\section*{Normal cathode fall and normal current density from the Paschen minimum}

A steady glow discharge has to replace the electrons that leave its cathode. In the model treated here, electrons multiply in a layer next to the cathode, the ions they create fall back on the cathode, and these ions release new electrons. Two conditions tie together the voltage across the layer, its thickness and the current density: the electron balance must close, and the space charge of the ions must produce the field. We derive both, find the least voltage they allow, and obtain the current density that belongs to it. At each paragraph headed ``Predict'', write down your answer before reading on.

\subsection*{Conventions and premises}

The cathode is the plane $x=0$, and the cathode layer fills $0<x<d$. The state is steady, quantities in the layer depend on $x$ alone, and there is no magnetic field. The gas has pressure $p$ and a fixed, uniform temperature, so its number density is proportional to $p$.

The potential $\phi$ rises from zero at the cathode to $V$ at $x=d$; $V$ is the \emph{cathode fall}. The electric field points toward the cathode. We write $E=d\phi/dx$ for its magnitude, so its $x$ component is $-E$. Electrons move toward larger $x$ and positive ions toward smaller $x$, and both carry conventional current toward the cathode. The magnitudes of their current densities are $j_e$ and $j_i$, and the total is $J=j_e+j_i$. Equations are in SI form, $q$ is the elementary charge, $\varepsilon_0$ is the vacuum permittivity, and $\mathrm{e}=2.718$ is the base of natural logarithms.

\begin{description}
\item[P1, ionisation.] An electron creates on average $\alpha$ pairs per unit length of its advance along $x$, each pair being an electron and a singly charged ion. The coefficient has the Townsend form
\begin{equation}\label{eq:alpha}
\alpha=Ap\,\exp\!\left(-\frac{Bp}{E}\right),
\end{equation}
with positive constants $A$ and $B$. There is no other source of charge in the gas, and no recombination, attachment or sideways loss.

\item[P2, mean field.] Throughout the layer, $\alpha$ is evaluated at the mean field $\bar E=V/d$.

\item[P3, boundaries.] Each ion that reaches the cathode sends on average $\gamma$ electrons into the gas. The yield $\gamma$ is a positive constant, and there is no other emission. No ions enter the layer at $x=d$.

\item[P4, field profile.] The field falls linearly from a value $E_0$ at the cathode to zero at $x=d$. The electron charge is left out of Gauss's law in the layer.

\item[P5, ion drift.] At the cathode the ions move with the drift speed $\mu E_0$. Their mobility is inversely proportional to the gas density: $\mu=K/p$, with $K$ constant.

\item[P6, choice of area.] The external circuit fixes the total current $I$. This current flows with uniform density through an area $S$ that cannot exceed the cathode area $S_c$, and edge effects are left out. Of the permitted areas, the glow takes the one with the least cathode fall, which at fixed $I$ is also the one with the least power $IV$ spent in the layer.
\end{description}

\subsection*{Step 1. Close the electron balance}

\paragraph{Predict.} One ion releases $\gamma$ electrons. By what factor must the electron current grow across the layer if the discharge is to reproduce itself? Is the factor $1/\gamma$?

\paragraph{Answer.} Pairs are created at the rate $\alpha j_e/q$ per unit volume. The electron flux along $x$ is $j_e/q$ and the ion flux is $-j_i/q$. In a steady state the derivative of each flux equals the creation rate, so
\begin{equation}\label{eq:continuity}
\frac{dj_e}{dx}=\alpha j_e,\qquad \frac{dj_i}{dx}=-\alpha j_e .
\end{equation}
Adding the two equations shows that $J$ is independent of $x$. By P2, $\alpha$ is constant across the layer, and the first equation gives
\begin{equation}\label{eq:avalanche}
j_e(x)=j_e(0)\,\mathrm{e}^{\alpha x}.
\end{equation}
By P3, $j_i(d)=0$, so $J=j_e(d)$. The ion current density at the cathode is therefore
\begin{equation}
j_i(0)=J-j_e(0)=j_e(0)\left(\mathrm{e}^{\alpha d}-1\right).
\end{equation}
P3 also demands $j_e(0)=\gamma j_i(0)$. For a nonzero current the two statements require $\gamma(\mathrm{e}^{\alpha d}-1)=1$, or
\begin{equation}\label{eq:balance}
\alpha d=L,\qquad L\equiv\ln\!\left(1+\frac{1}{\gamma}\right).
\end{equation}
The growth factor is thus $1+1/\gamma$. Each emitted electron must lead to $1/\gamma$ ions, each ion is born with one new electron, and the emitted electron itself adds one more. Evaluating the total current density at the cathode gives a relation needed in Step 5:
\begin{equation}\label{eq:total}
J=j_i(0)+j_e(0)=(1+\gamma)\,j_i(0).
\end{equation}

\subsection*{Step 2. Turn the balance into a voltage}

\paragraph{Predict.} Can a layer of any thickness, however small, satisfy Eq.~\eqref{eq:balance} if the voltage is raised far enough? Look at Eq.~\eqref{eq:alpha} for large $E$.

\paragraph{Answer.} It cannot. The exponential in Eq.~\eqref{eq:alpha} is less than one, so $\alpha<Ap$, and the balance requires $pd>L/A$. To find the voltage, put $E=V/d$ in Eq.~\eqref{eq:alpha} and insert the result in Eq.~\eqref{eq:balance}:
\begin{equation}\label{eq:implicit}
Apd\,\exp\!\left(-\frac{Bpd}{V}\right)=L .
\end{equation}
Taking logarithms gives $Bpd/V=\ln(Apd/L)$, and hence
\begin{equation}\label{eq:paschen}
V=\frac{Bpd}{\ln(Apd/L)},\qquad pd>\frac{L}{A}.
\end{equation}
Pressure and thickness enter through their product. Equation~\eqref{eq:paschen} is the Paschen curve: an empty plane gap of width $d$ has the uniform field $V/d$, so the same electron balance gives its breakdown voltage. It is P2 that carries this curve over to the cathode layer. Here, however, $d$ is not an electrode spacing. It is an unknown that the discharge has to determine.

\subsection*{Step 3. Find the least cathode fall}

\paragraph{Predict.} The voltage in Eq.~\eqref{eq:paschen} diverges as $pd$ approaches $L/A$, where the logarithm vanishes. It also diverges for large $pd$, where the numerator outgrows the logarithm. At what mean field does the minimum between these limits lie? Equation~\eqref{eq:alpha} supplies a field scale.

\paragraph{Answer.} The scale is $Bp$, so introduce the dimensionless variable
\begin{equation}
w\equiv\frac{Bp}{\bar E}=\frac{Bpd}{V},\qquad 0<w<\infty .
\end{equation}
Equation~\eqref{eq:implicit} becomes $Apd\,\mathrm{e}^{-w}=L$. Solving for $pd$ and using $V=Bpd/w$ puts the Paschen curve in parametric form:
\begin{equation}\label{eq:param}
pd=\frac{L}{A}\,\mathrm{e}^{w},\qquad V=\frac{BL}{A}\,\frac{\mathrm{e}^{w}}{w}.
\end{equation}
Since $pd$ increases with $w$, we may minimise with respect to $w$. The derivative is
\begin{equation}
\frac{dV}{dw}=\frac{BL}{A}\,\frac{\mathrm{e}^{w}(w-1)}{w^{2}} .
\end{equation}
It is negative for $w<1$ and positive for $w>1$, so $w=1$ is the global minimum. Marking its values with the subscript $n$, we have
\begin{equation}\label{eq:minimum}
V_n=\mathrm{e}\,\frac{B}{A}\,L,\qquad (pd)_n=\frac{\mathrm{e}L}{A},\qquad \bar E_n=Bp .
\end{equation}
The thickness at the minimum is $d_n=(pd)_n/p$.

The minimum has a direct meaning. An electron draws the energy $q\bar E$ from the mean field per unit length and creates $\alpha$ pairs in that length, so it draws $q\bar E/\alpha$ per pair. By Eq.~\eqref{eq:balance},
\begin{equation}
V=\bar E d=L\,\frac{\bar E}{\alpha},\qquad \frac{\bar E}{\alpha}=\frac{B}{A}\,\frac{\mathrm{e}^{w}}{w}.
\end{equation}
The least voltage therefore occurs at the field where a pair costs the least energy, namely $q\,\mathrm{e}B/A$. The constants $A$ and $B$ set this cost, and the yield $\gamma$ sets the factor $L$.

\subsection*{Step 4. Find the charge that supports the field}

The electron balance is linear and homogeneous in the currents, so it cannot fix their size. That information comes from Gauss's law.

\paragraph{Predict.} Under P4, how does the field at the cathode compare with the mean field? Does the ion density rise, fall or stay constant across the layer?

\paragraph{Answer.} The field is $E(x)=E_0(1-x/d)$, and its integral across the layer is the cathode fall:
\begin{equation}\label{eq:field}
V=\int_0^d E_0\left(1-\frac{x}{d}\right)dx=\frac{E_0d}{2},\qquad E_0=2\,\frac{V}{d}.
\end{equation}
The field at the cathode is twice the mean field. With ion density $n_i$ and field component $-E$, Gauss's law reads $-\varepsilon_0\,dE/dx=qn_i$. The slope is $dE/dx=-E_0/d$, and so
\begin{equation}\label{eq:density}
qn_i=\frac{\varepsilon_0E_0}{d}=\frac{2\varepsilon_0V}{d^{2}} .
\end{equation}
The charge density is positive and uniform. As a check on the sign, the potential is $\phi=V(2x/d-x^2/d^2)$, and Poisson's equation $d^2\phi/dx^2=-qn_i/\varepsilon_0$ returns Eq.~\eqref{eq:density}.

\subsection*{Step 5. Convert charge into current}

\paragraph{Predict.} The current density will have the form $\varepsilon_0\mu V^ad^{-b}$ times a pure number. Find the exponents $a$ and $b$, and then the number. Remember that ions do not carry the whole current at the cathode.

\paragraph{Answer.} The ion current density is the charge density times the drift speed. At the cathode, P5 and Eqs.~\eqref{eq:field} and \eqref{eq:density} give
\begin{equation}
j_i(0)=qn_i\,\mu E_0=\frac{2\varepsilon_0V}{d^{2}}\;\mu\left(2\,\frac{V}{d}\right)=\frac{4\varepsilon_0\mu V^{2}}{d^{3}} .
\end{equation}
One factor of two comes from the charge density and the other from the field at the cathode. Equation~\eqref{eq:total} adds the emitted electrons:
\begin{equation}\label{eq:current}
J=4(1+\gamma)\,\frac{\varepsilon_0\mu V^{2}}{d^{3}} .
\end{equation}

It matters that P5 is imposed at the cathode. Equations~\eqref{eq:avalanche}, \eqref{eq:balance} and \eqref{eq:total} give the ion current inside the layer as
\begin{equation}
j_i(x)=J-j_e(x)=j_i(0)\left(1+\gamma-\gamma\,\mathrm{e}^{Lx/d}\right).
\end{equation}
Extending the drift formula $qn_i\mu E(x)$ through the layer would instead give $j_i(0)(1-x/d)$. The two expressions agree at $x=0$, and both vanish at $x=d$ because $\gamma\mathrm{e}^{L}=1+\gamma$. In between, the first has a negative second derivative and lies above the straight line. The linear field of P4 is thus a prescribed profile, matched to the ion current at the two ends of the layer. It does not solve the drift equation at the points between them.

\subsection*{Step 6. Let the discharge choose its state}

Equations~\eqref{eq:paschen} and \eqref{eq:current} are two relations among $V$, $d$ and $J$. At a given pressure one parameter remains free, and we take it to be $w$. Let $J_n$ be the value of Eq.~\eqref{eq:current} at $V_n$ and $d_n$. Dividing Eqs.~\eqref{eq:param} and \eqref{eq:current} by their values at $w=1$ gives
\begin{equation}\label{eq:reduced}
\frac{d}{d_n}=\mathrm{e}^{w-1},\qquad
\frac{V}{V_n}=\frac{\mathrm{e}^{w-1}}{w},\qquad
\frac{J}{J_n}=\left(\frac{V}{V_n}\right)^{2}\left(\frac{d_n}{d}\right)^{3}=\frac{\mathrm{e}^{1-w}}{w^{2}} .
\end{equation}

\paragraph{Predict.} We know that $V$ has a minimum as a function of thickness. What must be true of $J(w)$ if $V$ is also to be a single-valued function of $J$ with one minimum?

\paragraph{Answer.} Each $J$ must belong to one value of $w$. From Eq.~\eqref{eq:reduced},
\begin{equation}
\frac{d\ln J}{dw}=-\frac{w+2}{w},\qquad \frac{d\ln V}{dw}=\frac{w-1}{w}.
\end{equation}
The first derivative is negative for all $w>0$, and $J$ falls from infinity to zero as $w$ runs over its range. The requirement is met, and a larger current density means a thinner layer. Dividing the two derivatives gives the slope of the characteristic:
\begin{equation}\label{eq:slope}
\frac{d\ln V}{d\ln J}=\frac{1-w}{w+2}.
\end{equation}
For $J<J_n$ we have $w>1$, and the voltage falls as $J$ rises. For $J>J_n$ we have $w<1$, and the voltage rises with $J$. The minimum of $V(J)$ is the Paschen minimum, reached at $J=J_n$.

\paragraph{Predict.} A glow runs at $J_n$ and covers part of the cathode. The circuit now halves the current. Which of $V$, $J$ and $S$ change? What happens if the current is instead raised beyond $J_nS_c$?

\paragraph{Answer.} By P6, $J=I/S$ with $S\le S_c$, so the permitted current densities are those with $J\ge I/S_c$. There are two cases.

If $I\le J_nS_c$, the value $J_n$ is permitted, and it gives the least voltage. The glow therefore takes
\begin{equation}\label{eq:area}
S=\frac{I}{J_n},\qquad J=J_n,\qquad V=V_n .
\end{equation}
Halving the current halves the covered area and leaves the cathode fall, the thickness and the current density unchanged. This regime is the \emph{normal glow}; $V_n$ is the \emph{normal cathode fall} and $J_n$ the \emph{normal current density}.

If $I>J_nS_c$, every permitted $J$ lies on the rising branch of Eq.~\eqref{eq:slope}. The least voltage then belongs to the least permitted current density, $J=I/S_c$. The glow covers the whole cathode, with $V>V_n$ and $d<d_n$. This regime is the \emph{abnormal glow}.

Premises P1 to P5 thus supply the characteristic and its minimum, while P6 is the premise that places the discharge at that minimum.

\subsection*{Step 7. Extract the pressure dependence}

\paragraph{Predict.} The normal fall does not depend on pressure, and $d_n$ is proportional to $1/p$. Does the factor $d_n^{-3}$ make $J_n$ proportional to $p^3$?

\paragraph{Answer.} It does not, because the mobility removes one power of $p$. From Eq.~\eqref{eq:minimum},
\begin{equation}
\frac{V_n^{2}}{d_n^{3}}=\frac{\mathrm{e}^{2}B^{2}L^{2}}{A^{2}}\;\frac{A^{3}p^{3}}{\mathrm{e}^{3}L^{3}}=\frac{AB^{2}p^{3}}{\mathrm{e}L}.
\end{equation}
Inserting this and $\mu=K/p$ in Eq.~\eqref{eq:current} completes the result:
\begin{equation}\label{eq:result}
\boxed{\begin{gathered}
V_n=\mathrm{e}\,\frac{B}{A}\,L,\qquad (pd)_n=\frac{\mathrm{e}L}{A},\qquad L=\ln\!\left(1+\frac{1}{\gamma}\right),\\
J_n=4(1+\gamma)\,\frac{\varepsilon_0\mu V_n^{2}}{d_n^{3}}
=\frac{4(1+\gamma)\,\varepsilon_0KAB^{2}}{\mathrm{e}L}\,p^{2}.
\end{gathered}}
\end{equation}
It holds under P1 to P6 for a steady, planar, unmagnetised layer at fixed gas temperature, with $0<I\le J_nS_c$.

To see where the square comes from, note that in the normal glow $E_0=2Bp$. The ion drift speed at the cathode is then $\mu E_0=2BK$, independent of pressure. The charge density $\varepsilon_0E_0/d_n$ gains one power of $p$ from the stronger field and one from the thinner layer. The whole factor $p^2$ is therefore a change in ion density.

The role of the yield can also be read from Eq.~\eqref{eq:result}. Raising $\gamma$ lowers $L$, so it lowers $V_n$ and $d_n$ in the same proportion and raises $J_n$.

\subsection*{Step 8. Separate the scaling from the mean-field premise}

\paragraph{Predict.} Keep the other premises, but replace P2 by evaluating $\alpha$ at the local field $E(x)$. Do the scaling laws change, or the numerical factors, or both?

\paragraph{Answer.} Equation~\eqref{eq:continuity} now gives the growth factor $\exp\int_0^d\alpha\,dx$, so the balance reads $\int_0^d\alpha\,dx=L$. Put $\sigma=Bp/E_0=\frac{1}{2}Bpd/V$ and substitute $t=E_0/E(x)$. The balance becomes
\begin{equation}
Apd\,G(\sigma)=L,\qquad G(\sigma)=\int_1^\infty\frac{\mathrm{e}^{-\sigma t}}{t^{2}}\,dt ,
\end{equation}
and Eq.~\eqref{eq:param} is replaced by
\begin{equation}\label{eq:local}
pd=\frac{L}{A\,G(\sigma)},\qquad V=\frac{BL}{A}\,\frac{1}{2\sigma G(\sigma)} .
\end{equation}
The least voltage occurs where $\sigma G$ is greatest. Define $H(\sigma)=\int_1^\infty t^{-1}\mathrm{e}^{-\sigma t}\,dt$. Then $dG/d\sigma=-H$, and integration by parts gives $G=\mathrm{e}^{-\sigma}-\sigma H$. With the substitution $r=\sigma(t-1)$ in $H$,
\begin{equation}
\frac{d(\sigma G)}{d\sigma}=\mathrm{e}^{-\sigma}-2\sigma H
=\mathrm{e}^{-\sigma}\left(1-2\int_0^\infty\frac{\mathrm{e}^{-r}\,dr}{1+r/\sigma}\right).
\end{equation}
The last integral increases from 0 to 1 as $\sigma$ runs from zero to infinity. The derivative therefore changes sign once, from positive to negative, and numerical solution places its zero at $\sigma_*=0.610$.

Equation~\eqref{eq:current} is unchanged, since it rests on P3, P4 and P5. Using it with Eq.~\eqref{eq:local} at $\sigma_*$ gives the values at the new minimum:
\begin{equation}
V_*=1.11\,V_n,\qquad d_*=1.35\,d_n,\qquad J_*=0.496\,J_n .
\end{equation}
These three factors are pure numbers. The dependence on $A$, $B$, $K$, $\gamma$ and $p$ in Eq.~\eqref{eq:result} survives the change of premise, whereas the numerical coefficients depend on P2. The illustration below uses P2 and Eq.~\eqref{eq:result}.

\subsection*{Illustration: a model argon glow on an aluminium target}

Take a flat aluminium sputter target of diameter 20 cm, without magnets, in argon at $p=0.5$ Torr. The gas and the surface are represented by four assumed parameters:
\begin{equation}
\begin{aligned}
A&=12\ \mathrm{cm^{-1}\,Torr^{-1}}, &\qquad B&=180\ \mathrm{V\,cm^{-1}\,Torr^{-1}},\\
K&=500\ \mathrm{cm^{2}\,Torr\,V^{-1}\,s^{-1}}, &\qquad \gamma&=0.1.
\end{aligned}
\end{equation}
All the results that follow belong to this model and are not measured properties of argon or aluminium.

The electron current must grow by the factor $1+1/\gamma=11$ across the layer, so $L=2.40$. Equation~\eqref{eq:result} gives
\begin{equation}
V_n=97.8\ \mathrm{V},\qquad (pd)_n=0.543\ \mathrm{Torr\,cm},\qquad d_n=1.09\ \mathrm{cm}.
\end{equation}
The mean field is 90 V/cm and the field at the cathode is 180 V/cm. By Eq.~\eqref{eq:density} the ion density is $n_i=9.16 \times 10^{7}\ \mathrm{cm^{-3}}$. The mobility is $\mu=0.100\ \mathrm{m^{2}\,V^{-1}\,s^{-1}}$, so the ions reach the target at 1.80 km/s. The normal current density is
\begin{equation}
J_n=(1+\gamma)\,qn_i\,\mu E_0=29.0\ \mathrm{mA\,m^{-2}}.
\end{equation}
With the target area $S_c=314\ \mathrm{cm^2}$, the normal regime extends up to $J_nS_c=0.913$ mA.

\paragraph{Predict.} The supply is set first to 0.5 mA and then to 5 mA. In each case, how much of the target glows, and is the cathode fall equal to $V_n$?

\paragraph{Answer.} The first current is below the limit. By Eq.~\eqref{eq:area} the glow covers $172\ \mathrm{cm^2}$, or 55 per cent of the target, and the fall is $V_n$. A circular patch of this area has a diameter of 14.8 cm, more than ten times the thickness of the layer.

The second current exceeds the limit, so the whole target glows and $J/J_n=5.48$. The last relation in Eq.~\eqref{eq:reduced} then has the root $w=0.538$. The other two relations show that the layer contracts to 0.685 cm and that the cathode fall rises to 114 V, which is 17 per cent above its normal value.

How does the cathode fall depend on the current that the circuit supplies? The figure shows $V$ against $I$ from Eq.~\eqref{eq:reduced} for the model glow at $p=0.5$ Torr, once with the area chosen by P6 and once with the whole target covered, $S=S_c$; the points mark the two supply settings. Below $J_nS_c=0.913$ mA the normal glow holds the fall at $V_n=97.8$ V by covering only part of the target, where full coverage would need a higher voltage, while above this current the two curves coincide and the fall rises along the abnormal branch.

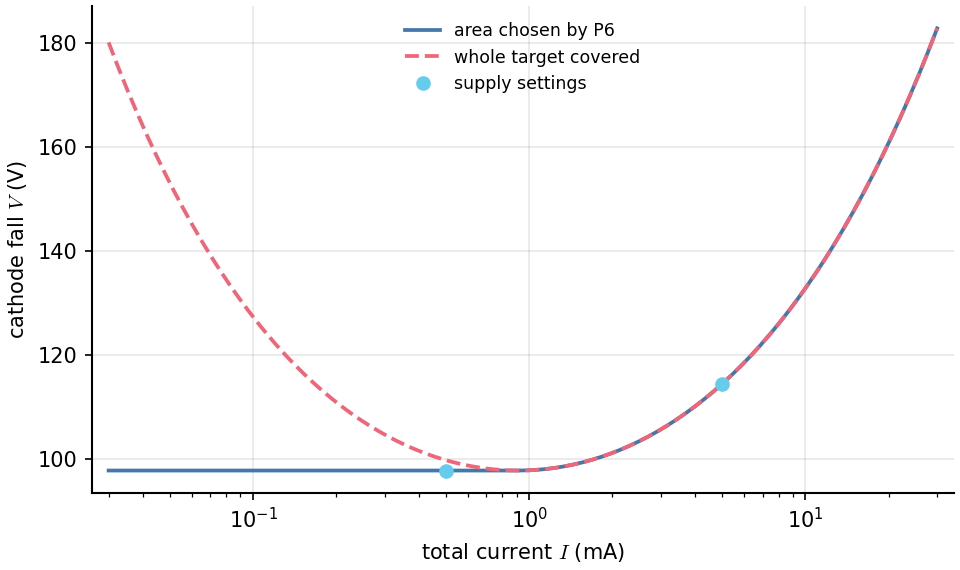

